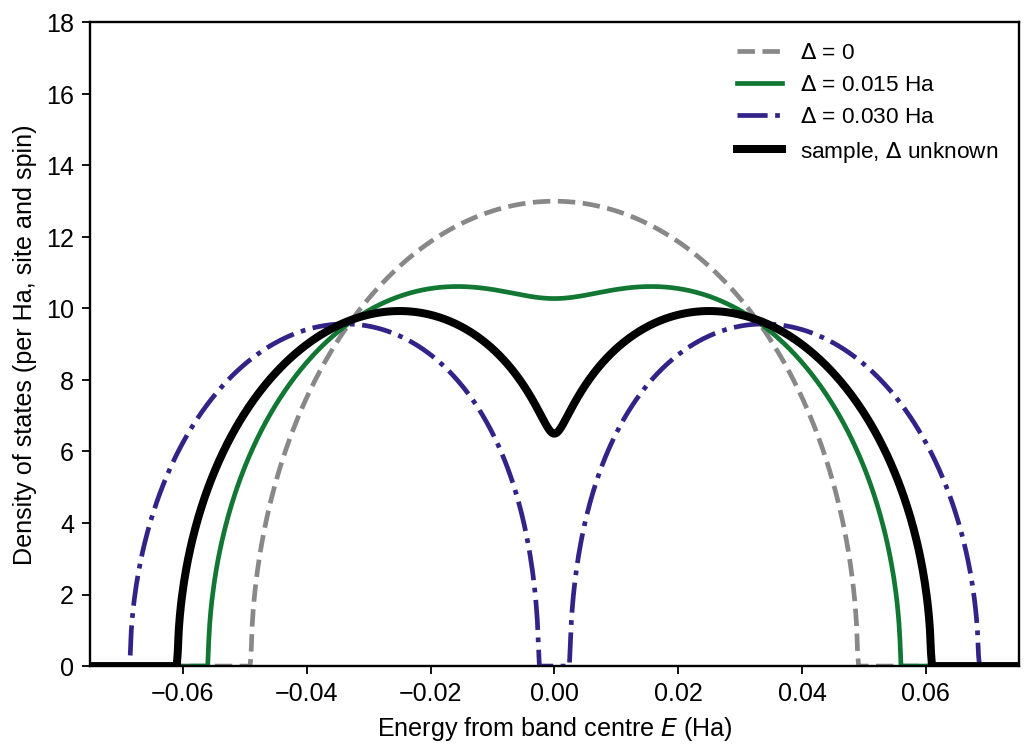

Black curve: same model as the other three, but with Δ withheld. At $E=0$ its dip reaches just half the height of the grey dome. Can that one ratio give me Δ?

The model has classical moments with random directions and no net magnetisation, coupled to the electron spin with strength Δ. In the single-site CPA, the electron sees a 50:50 alloy of levels $\pm\Delta$. The local Green function is

$$g=\frac{a}{a^2-\Delta^2},\qquad a=E-W^2g,$$

where $a$ is the inverse cavity Green function. The second relation holds for a semi-elliptical bare band of half-width $2W$.

At $E=0$, inside the band, this collapses to $a^2=\Delta^2-W^2$, so the density of states is

$$D(0)=\frac{\sqrt{W^2-\Delta^2}}{\pi W^2},\qquad \frac{D(0)}{D_{\Delta=0}(0)}=\sqrt{1-\frac{\Delta^2}{W^2}}.$$

So the central height follows a quarter circle in Δ: slow to fall at first, then plunging to zero at $\Delta=W$.

The grey feet are at ±0.049 Ha, so $W=0.0245$ Ha. Try green first: $\sqrt{1-(0.015/0.0245)^2}=0.79$. Its shallow central dip, divided by the grey maximum, agrees. Dark blue has $\Delta>W$, and it is the one with a gap. Good.

Now black:

$$\Delta=W\sqrt{1-\tfrac14}=0.0245\times0.866\approx0.021\ \text{Ha}.$$

I want a check that doesn't use the centre. Outside the band $a$ is real, and the upper edge is the minimum of

$$E(a)=a+\frac{W^2a}{a^2-\Delta^2}\quad (a>\Delta).$$

With $\Delta=0.0212$ Ha the minimum lies at $a\approx0.0393$ Ha:

$$E\approx0.0393+0.0215=0.0608\ \text{Ha}.$$

Right-hand foot of the black curve: yes, there. Centre and edge agree on Δ.

Worth remembering: black has already used up 87% of the coupling needed to open the gap, yet half the central density is still standing.